# Response functions of the ideal two-state liquid

## 1. Conventions and statement

The liquid consists of structural units. Each unit is a fixed group of atoms and is in one of two states, A or B, of the same composition. The conversion A ⇌ B conserves the number of units. Molar quantities refer to one mole of units. $T$ is the absolute temperature, $P$ the pressure, $L$ the Avogadro constant and $R=Lk_B$ the gas constant.

State $s=\mathrm A,\mathrm B$ has a molar Gibbs energy $G_s(T,P)$, twice differentiable, and

$$S_s=-\frac{\partial G_s}{\partial T},\qquad V_s=\frac{\partial G_s}{\partial P},\qquad H_s=G_s+TS_s .$$

Differences are taken as B minus A, so $\Delta G=G_B-G_A=\Delta H-T\Delta S$ and $\Delta V=V_B-V_A$. All of them may depend on $T$ and $P$. The fraction of units in state B is $x$.

With $H$ and $V$ the molar enthalpy and volume of the liquid, the heat capacity, isothermal compressibility and volume expansivity are

$$C_P=\left(\frac{\partial H}{\partial T}\right)_P,\qquad \kappa_T=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T,\qquad \alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P. \tag{1}$$

Define the *frozen* parts, index f, as weighted responses of the two states:

$$\begin{aligned}
C_f&=(1-x)\frac{\partial H_A}{\partial T}+x\frac{\partial H_B}{\partial T},\\
V\kappa_f&=-(1-x)\frac{\partial V_A}{\partial P}-x\frac{\partial V_B}{\partial P},\\
V\alpha_f&=(1-x)\frac{\partial V_A}{\partial T}+x\frac{\partial V_B}{\partial T}.
\end{aligned} \tag{2}$$

The *interconversion* parts, index r, are the remainders: $C_P=C_f+C_r$, $\kappa_T=\kappa_f+\kappa_r$, $\alpha=\alpha_f+\alpha_r$.

**Result.** For an ideal mixture of the two states in equilibrium,

$$\frac{x}{1-x}=\exp\left(-\frac{\Delta H-T\Delta S}{RT}\right), \tag{3}$$

$$C_r=x(1-x)\frac{\Delta H^2}{RT^2},\qquad \kappa_r=x(1-x)\frac{\Delta V^2}{RTV},\qquad \alpha_r=x(1-x)\frac{\Delta H\,\Delta V}{RT^2V}. \tag{4}$$

Thus $C_r\ge0$ and $\kappa_r\ge0$, while $\alpha_r$ is negative for $\Delta H\,\Delta V<0$. For $\Delta H\,\Delta V\neq0$ the Prigogine–Defay ratio of the interconversion parts is

$$\Pi\equiv\frac{C_r\,\kappa_r}{TV\alpha_r^2}=1. \tag{5}$$

## 2. Route I: minimising the Gibbs energy

Method: treat $x$ as an internal thermodynamic variable, fix it by the second law, and follow the minimum as $T$ and $P$ change.

**Step 1. Gibbs energy at given $x$.** Premise: A and B mix ideally. Then

$$\mathcal G(T,P,x)=(1-x)G_A+xG_B+RT\left[x\ln x+(1-x)\ln(1-x)\right]. \tag{6}$$

Subscripts on $\mathcal G$ denote partial derivatives, with $T$, $P$ and $x$ as independent variables.

**Step 2. Equilibrium.** At fixed $T$ and $P$ the equilibrium value of $x$ minimises $\mathcal G$. The first two derivatives are

$$\mathcal G_x=\Delta G+RT\ln\frac{x}{1-x},\qquad \mathcal G_{xx}=\frac{RT}{x(1-x)}. \tag{7}$$

On $0<x<1$ the curvature is positive and $\mathcal G_x$ rises from $-\infty$ to $+\infty$. So $\mathcal G_x$ has one zero, and this zero is the minimum. Solving $\mathcal G_x=0$ gives (3). Since the minimum is unique and moves continuously with $T$ and $P$, the change from A to B is a crossover without a jump in $x$.

**Step 3. Volume and enthalpy.** The equilibrium Gibbs energy is $G(T,P)=\mathcal G(T,P,x(T,P))$. In its first derivatives the terms from the change of $x$ carry the factor $\mathcal G_x=0$. Hence $V=\mathcal G_P$ and $S=-\mathcal G_T$, and $H=\mathcal G-T\mathcal G_T$. The mixing term of (6) is independent of $P$ and proportional to $T$, so it drops out of both $V$ and $H$:

$$V=(1-x)V_A+xV_B,\qquad H=(1-x)H_A+xH_B. \tag{8}$$

**Step 4. Shift of the minimum.** The condition $\mathcal G_x=0$ holds at every $T$ and $P$. Its total differential therefore vanishes:

$$\mathcal G_{xT}\,dT+\mathcal G_{xP}\,dP+\mathcal G_{xx}\,dx=0. \tag{9}$$

From (7), $\mathcal G_{xP}=\Delta V$. For the other mixed derivative use the equilibrium condition $R\ln[x/(1-x)]=-\Delta G/T$:

$$\mathcal G_{xT}=-\Delta S+R\ln\frac{x}{1-x}=-\Delta S-\frac{\Delta G}{T}=-\frac{\Delta H}{T}.$$

Insert these and $\mathcal G_{xx}$ in (9), and set $dP=0$ and $dT=0$ in turn:

$$\left(\frac{\partial x}{\partial T}\right)_P=x(1-x)\frac{\Delta H}{RT^2},\qquad \left(\frac{\partial x}{\partial P}\right)_T=-x(1-x)\frac{\Delta V}{RT}. \tag{10}$$

Heating favours the state of higher enthalpy. Compression favours the state of smaller volume.

**Step 5. Chain rule.** Differentiate (8). The derivatives of $H_s$ and $V_s$ at fixed $x$ give the frozen parts (2). The derivatives of $x$ give the rest:

$$\begin{aligned}
C_P&=C_f+\Delta H\left(\frac{\partial x}{\partial T}\right)_P,\\
V\kappa_T&=V\kappa_f-\Delta V\left(\frac{\partial x}{\partial P}\right)_T,\\
V\alpha&=V\alpha_f+\Delta V\left(\frac{\partial x}{\partial T}\right)_P.
\end{aligned}$$

Substitution of (10) gives the three expressions (4).

**Step 6. The ratio.** From (4),

$$C_r\kappa_r=\frac{x^2(1-x)^2\,\Delta H^2\Delta V^2}{R^2T^3V}=TV\alpha_r^2 ,$$

which is (5).

The ratio has a geometric meaning. Put $dx=0$ in (9). A line of constant equilibrium composition in the $(P,T)$ plane has the slope

$$\left(\frac{\partial T}{\partial P}\right)_x=\frac{T\Delta V}{\Delta H}=\frac{\kappa_r}{\alpha_r}=\frac{TV\alpha_r}{C_r}. \tag{11}$$

The last two forms follow from (4). Their equality is $\Pi=1$: the mechanical and the thermal responses give the same slope.

## 3. Route II: fluctuations at fixed temperature and pressure

Method: express the responses as covariances in the isothermal–isobaric ensemble, then split each covariance into a part within the states and a part between them. No mixing entropy is postulated and nothing is minimised.

**Step 1. Ensemble.** Take $N$ labelled units. A unit has microstates $i$ with energy $\varepsilon_i$ and volume $v_i$, both independent of $T$ and $P$. Premise: each unit takes its microstate without constraint from the others, and the energy and volume of the sample are the sums over the units. Put $h_i=\varepsilon_i+Pv_i$. The partition function then factorises:

$$Y=y^N,\qquad y=\sum_i e^{-h_i/k_BT},\qquad w_i=\frac{e^{-h_i/k_BT}}{y}. \tag{12}$$

Here $w_i$ is the probability that a given unit is in microstate $i$. The sums are taken to converge and to be differentiable term by term. Write

$$\langle f\rangle=\sum_i w_if_i,\qquad \operatorname{cov}(f,g)=\langle fg\rangle-\langle f\rangle\langle g\rangle,\qquad \operatorname{var}f=\operatorname{cov}(f,f).$$

The molar enthalpy and volume are $H=L\langle h\rangle$ and $V=L\langle v\rangle$.

**Step 2. Responses as covariances.** Differentiate $\ln w_i=-h_i/k_BT-\ln y$, using

$$\frac{\partial\ln y}{\partial T}=\frac{\langle h\rangle}{k_BT^2},\qquad \frac{\partial\ln y}{\partial P}=-\frac{\langle v\rangle}{k_BT}.$$

This gives

$$\frac{\partial w_i}{\partial T}=w_i\,\frac{h_i-\langle h\rangle}{k_BT^2},\qquad \frac{\partial w_i}{\partial P}=-w_i\,\frac{v_i-\langle v\rangle}{k_BT}.$$

At fixed $P$ the $h_i$ do not depend on $T$, and the $v_i$ are constants. So in each derivative of (1) the weights carry the whole change. Multiply by $h_i$ or $v_i$ and sum:

$$C_P=\frac{L\operatorname{var}h}{k_BT^2},\qquad V\kappa_T=\frac{L\operatorname{var}v}{k_BT},\qquad V\alpha=\frac{L\operatorname{cov}(h,v)}{k_BT^2}. \tag{13}$$

**Step 3. Two classes of microstates.** Premise: every microstate belongs to one of two classes, A or B, by a rule independent of $T$ and $P$. Let $y_s$ be the sum in (12) restricted to class $s$, so that $y=y_A+y_B$. The Gibbs energy of state $s$ is that of a liquid confined to this class:

$$G_s=-RT\ln y_s .$$

The probability of class B is $x=y_B/y$. Therefore $x/(1-x)=y_B/y_A=e^{-\Delta G/RT}$, which is (3).

Let $\langle\cdot\rangle_s$ and $\operatorname{cov}_s$ refer to the normalised weights $e^{-h_i/k_BT}/y_s$ within class $s$. Step 2 applies to each class separately. It gives $H_s=L\langle h\rangle_s$, $V_s=L\langle v\rangle_s$ and

$$\frac{\partial H_s}{\partial T}=\frac{L\operatorname{var}_sh}{k_BT^2},\qquad -\frac{\partial V_s}{\partial P}=\frac{L\operatorname{var}_sv}{k_BT},\qquad \frac{\partial V_s}{\partial T}=\frac{L\operatorname{cov}_s(h,v)}{k_BT^2}. \tag{14}$$

**Step 4. Splitting a covariance.** Abbreviate $f_s=\langle f\rangle_s$. Summing class by class,

$$\langle f\rangle=(1-x)f_A+xf_B,$$

$$\langle fg\rangle=(1-x)\left[\operatorname{cov}_A(f,g)+f_Ag_A\right]+x\left[\operatorname{cov}_B(f,g)+f_Bg_B\right].$$

Subtract $\langle f\rangle\langle g\rangle$. The products $f_Ag_A$ and $f_Bg_B$ each get the coefficient $x(1-x)$. The products $f_Ag_B$ and $f_Bg_A$ each get $-x(1-x)$. Hence

$$\begin{aligned}\operatorname{cov}(f,g)={}&(1-x)\operatorname{cov}_A(f,g)+x\operatorname{cov}_B(f,g)\\&+x(1-x)(f_B-f_A)(g_B-g_A).\end{aligned} \tag{15}$$

**Step 5. Identification.** Insert (15) in (13). By (14), the first two terms give the frozen parts (2). In the last term, $\langle h\rangle_B-\langle h\rangle_A=\Delta H/L$ and $\langle v\rangle_B-\langle v\rangle_A=\Delta V/L$. For the expansivity,

$$V\alpha_r=\frac{L}{k_BT^2}\,x(1-x)\,\frac{\Delta H}{L}\,\frac{\Delta V}{L}=x(1-x)\frac{\Delta H\,\Delta V}{RT^2}.$$

The choices $f=g=h$ and $f=g=v$ give

$$C_r=\frac{L\,x(1-x)}{k_BT^2}\left(\frac{\Delta H}{L}\right)^2,\qquad V\kappa_r=\frac{L\,x(1-x)}{k_BT}\left(\frac{\Delta V}{L}\right)^2.$$

With $R=Lk_B$ these are the expressions (4).

**Step 6. The ratio as a correlation.** Let $\sigma=0$ in class A and $\sigma=1$ in class B, so that $\operatorname{var}\sigma=x(1-x)$. Replace $h$ and $v$ by their class means:

$$\bar h=\frac{H_A+\sigma\,\Delta H}{L},\qquad \bar v=\frac{V_A+\sigma\,\Delta V}{L}.$$

The last term of (15) is the covariance of such class means. In the ratio (5) the prefactors of (13) cancel:

$$\Pi=\frac{\operatorname{var}\bar h\;\operatorname{var}\bar v}{\operatorname{cov}(\bar h,\bar v)^2}=\frac1{\rho^2}, \tag{16}$$

where $\rho$ is the correlation coefficient of $\bar h$ and $\bar v$. Both are linear functions of the single random variable $\sigma$. So $\rho=\pm1$, with the sign of $\Delta H\,\Delta V$, and $\Pi=1$. A negative $\alpha_r$ means that the jumps of enthalpy and volume are anticorrelated.

The same cancellation applies to the total responses. For $\alpha\ne0$, the Cauchy–Schwarz inequality and (13) give

$$\Pi_{\rm tot}\equiv\frac{C_P\,\kappa_T}{TV\alpha^2}=\frac{\operatorname{var}h\;\operatorname{var}v}{\operatorname{cov}(h,v)^2}\ge1. \tag{17}$$

## 4. Consequences

### Sign of the total expansivity

By (4), the liquid contracts on heating if and only if

$$-x(1-x)\,\Delta H\,\Delta V>RT^2\,V\alpha_f. \tag{18}$$

For $\alpha_f>0$ the condition $\Delta H\,\Delta V<0$ is thus necessary but not sufficient. The interconversion part has to outweigh the frozen part.

### Position of the heat-capacity peak

Fix $P$, and let $\Delta H$ and $\Delta S$ be positive and independent of $T$. The midpoint $x=1/2$ lies at $T_0=\Delta H/\Delta S$. With $u=\Delta H/RT$ and $u_0=\Delta S/R$, equations (3) and (4) become

$$x=\frac1{1+e^{u-u_0}},\qquad \frac{C_r}{R}=\frac{u^2}{4\cosh^2[(u-u_0)/2]}.$$

$C_r$ tends to zero for $u\to0$ and for $u\to\infty$. Its logarithmic derivative with respect to $u$ is $2/u-\tanh[(u-u_0)/2]$, which falls monotonically from $+\infty$ to $-1$. So there is a single maximum, at $u_*$:

$$u_*\tanh\frac{u_*-u_0}{2}=2,\qquad C_r^{\max}=R\left(\frac{u_*^2}{4}-1\right). \tag{19}$$

The second equation uses $1/\cosh^2=1-\tanh^2$. The first requires $u_*>u_0$, so the peak temperature $T_*=\Delta H/Ru_*$ lies below $T_0$. If $\Delta V$ is also constant, $V\alpha_r=(\Delta V/\Delta H)\,C_r$ has its extremum at the same $T_*$.

### A model melt with a semiconductor–metal crossover

Take a model telluride melt. Let A be an open, semiconducting state and B a denser, metallic state of higher enthalpy. With $p=P-P_0$ measured from a reference pressure $P_0$, define

$$\begin{aligned}
G_A&=c\left[T-T_0-T\ln\frac{T}{T_0}\right]+V_0\left[1+a(T-T_0)\right]p-\tfrac12V_0\,b\,p^2,\\
G_B&=G_A+\Delta H_0\left(1-\frac{T}{T_0}\right)+p\,\Delta V.
\end{aligned}$$

All parameters are assumed. The results belong to the model and are not values for liquid Te or Ge₁₅Te₈₅.

| Parameter | Assumed value |
|---|---|
| midpoint temperature $T_0$ | 700 K |
| enthalpy difference $\Delta H_0$ | 60 kJ/mol |
| volume difference $\Delta V$ | −10 cm³/mol |
| reference volume $V_0$ of state A | 200 cm³/mol |
| heat capacity $c$ of either state | 300 J/(mol K) |
| expansion coefficient $a$ | 10⁻⁴ K⁻¹ |
| compression coefficient $b$ | 0.1 GPa⁻¹ |

At $P=P_0$ we have $\Delta H=\Delta H_0$, and $\Delta S=\Delta H_0/T_0$ equals 85.7 J/(mol K). Equations (2) and (8) give

$$C_f=c,\qquad V\kappa_f=V_0b,\qquad V\alpha_f=V_0a,\qquad V=V_0[1+a(T-T_0)]+x\,\Delta V.$$

Equations (3) and (4) then yield:

| $T$ (K) | $x$ | $C_r$ (J/(mol K)) | $\kappa_r$ (GPa⁻¹) | $\alpha_r$ (K⁻¹) | $\alpha$ (K⁻¹) |
|---|---|---|---|---|---|
| 500 | 0.0159 | 27.1 | 0.00193 | −2.31 × 10⁻⁵ | 7.90 × 10⁻⁵ |
| 600 | 0.152 | 155 | 0.0132 | −1.32 × 10⁻⁴ | −2.98 × 10⁻⁵ |
| 700 | 0.500 | 221 | 0.0220 | −1.89 × 10⁻⁴ | −8.62 × 10⁻⁵ |
| 800 | 0.784 | 115 | 0.0131 | −9.84 × 10⁻⁵ | 4.64 × 10⁻⁶ |
| 900 | 0.908 | 44.6 | 0.00572 | −3.81 × 10⁻⁵ | 6.45 × 10⁻⁵ |

- **Peak.** By (19), $C_r$ reaches 229 J/(mol K) at 675 K.
- **Contraction on heating.** Condition (18) becomes $C_r>V_0a\,\Delta H/|\Delta V|$, and the right side is 120 J/(mol K). This is below the peak, so it is crossed twice. The density has a minimum at 579 K and a maximum at 795 K. Between them $\alpha<0$, and the volume falls by 2.38 cm³/mol.
- **Threshold.** With the other parameters fixed, this interval exists when $-\Delta V$ exceeds $V_0a\,\Delta H/C_r^{\max}$, which is 5.24 cm³/mol. For a smaller contraction per conversion, $\alpha_r$ is negative while $\alpha$ is positive at every temperature.
- **Pressure.** By (11), the midpoint moves with a slope of −117 K/GPa. Compression drives the model melt towards its metallic state.
- **Ratios.** At $T_0$ the interconversion parts give $\Pi=1$, whereas the totals give $\Pi_{\rm tot}$ = 63.9. The frozen parts must be subtracted before (5) is applied.

The total expansivity dips below zero between 579 K and 795 K, where the negative $\alpha_r$ outweighs the nearly constant $\alpha_f$. All three are plotted against $T$ at $P=P_0$ for the assumed parameters, with $\Delta V$ = −10 cm³/mol. The fourth curve is $\alpha$ with $-\Delta V$ reduced to the threshold of 5.24 cm³/mol, where the dip just touches zero.

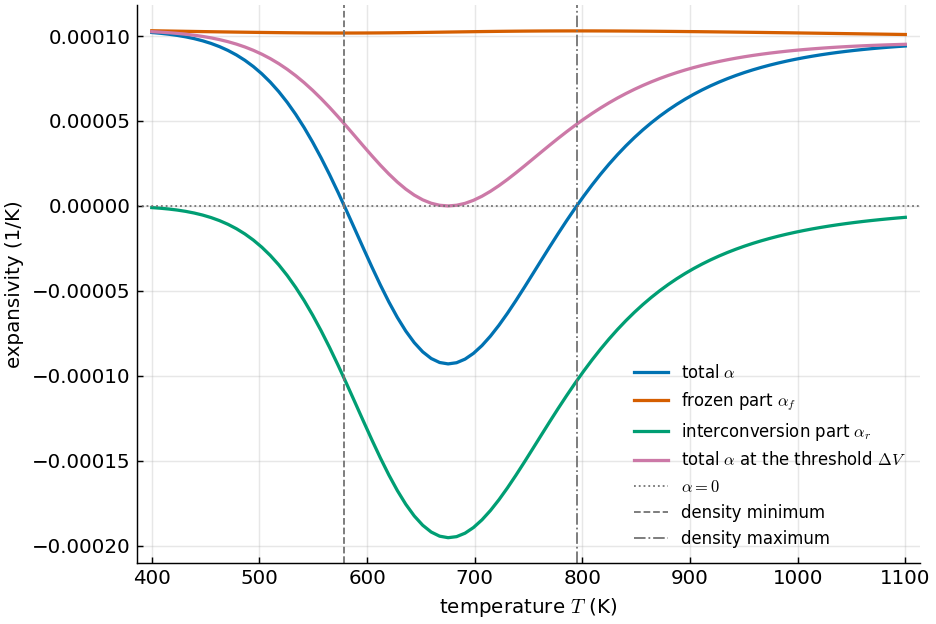

## 5. What each route assumes

**Common premises.** There are two states of equal composition, and the number of units is fixed. The fraction $x$ takes its equilibrium value throughout the change of $T$ or $P$. If $x$ is held fixed instead, differentiating (8) leaves the frozen parts (2). Neither route requires $\Delta H$, $\Delta S$ or $\Delta V$ to be constant. That premise entered in Section 4.

### Route I

Route I assumes a macroscopic Gibbs energy with one internal variable, the minimum principle, and the ideal form (6). It takes $G_A$ and $G_B$ as given and makes no statement about microstates.

The ideal form fixes the factor $x(1-x)$, but (5) does not depend on it. Take any smooth $\mathcal G(T,P,x)$ at a minimum with $\mathcal G_{xx}>0$. There $\partial H/\partial x=\mathcal G_x-T\mathcal G_{xT}=-T\mathcal G_{xT}$ and $\partial V/\partial x=\mathcal G_{xP}$. Equation (9) still holds, so the responses in excess of those at fixed $x$ are

$$C_r=\frac{T\,\mathcal G_{xT}^2}{\mathcal G_{xx}},\qquad V\kappa_r=\frac{\mathcal G_{xP}^2}{\mathcal G_{xx}},\qquad V\alpha_r=-\frac{\mathcal G_{xT}\,\mathcal G_{xP}}{\mathcal G_{xx}}. \tag{20}$$

These give $\Pi=1$ whenever both mixed derivatives are nonzero.

For example, add an interaction $Wx(1-x)$ with constant $W$ to (6). Then

$$-T\mathcal G_{xT}=\Delta H+W(1-2x),\qquad \mathcal G_{xx}=\frac{RT}{x(1-x)}-2W .$$

Equations (3) and (4) change, and (5) survives. So $\Pi=1$ does not imply ideal mixing.

### Route II

Route II assumes the isothermal–isobaric distribution, independent units with additive energies and volumes, and a fixed division of the microstates into two classes. It holds for any $N$. Because variances are non-negative, it also yields $C_f\ge0$, $\kappa_f\ge0$ and the bound (17). In Route I these would be further stability conditions on $G_A$ and $G_B$.

Independence takes the place of ideal mixing. By the binomial theorem,

$$Y=\sum_{n=0}^N\binom Nn\,y_A^{\,N-n}\,y_B^{\,n}.$$

Let $N\to\infty$ with $n/N=x$ fixed. Stirling's formula gives

$$\frac1N\ln\binom Nn\to-\left[x\ln x+(1-x)\ln(1-x)\right].$$

So $-RT/N$ times the logarithm of the $n$-th term tends to (6). The starting point of Route I follows from the premises of Route II.

The restriction to two classes is what makes $\rho^2=1$. Equations (13) and (16) hold for any number of classes. For three classes with probabilities $x_1,x_2,x_3$ and class means $(\bar h_s,\bar v_s)$, expanding the covariances gives

$$\operatorname{var}\bar h\;\operatorname{var}\bar v-\operatorname{cov}(\bar h,\bar v)^2=x_1x_2x_3\,D^2,$$

$$D=(\bar h_2-\bar h_1)(\bar v_3-\bar v_1)-(\bar h_3-\bar h_1)(\bar v_2-\bar v_1).$$

$D$ vanishes when the three points $(\bar h_s,\bar v_s)$ lie on one line. If they do not, and all three classes are populated, then $\Pi>1$ wherever $\alpha_r\neq0$. By (20), such a liquid cannot be described by a single equilibrating variable with the same frozen parts.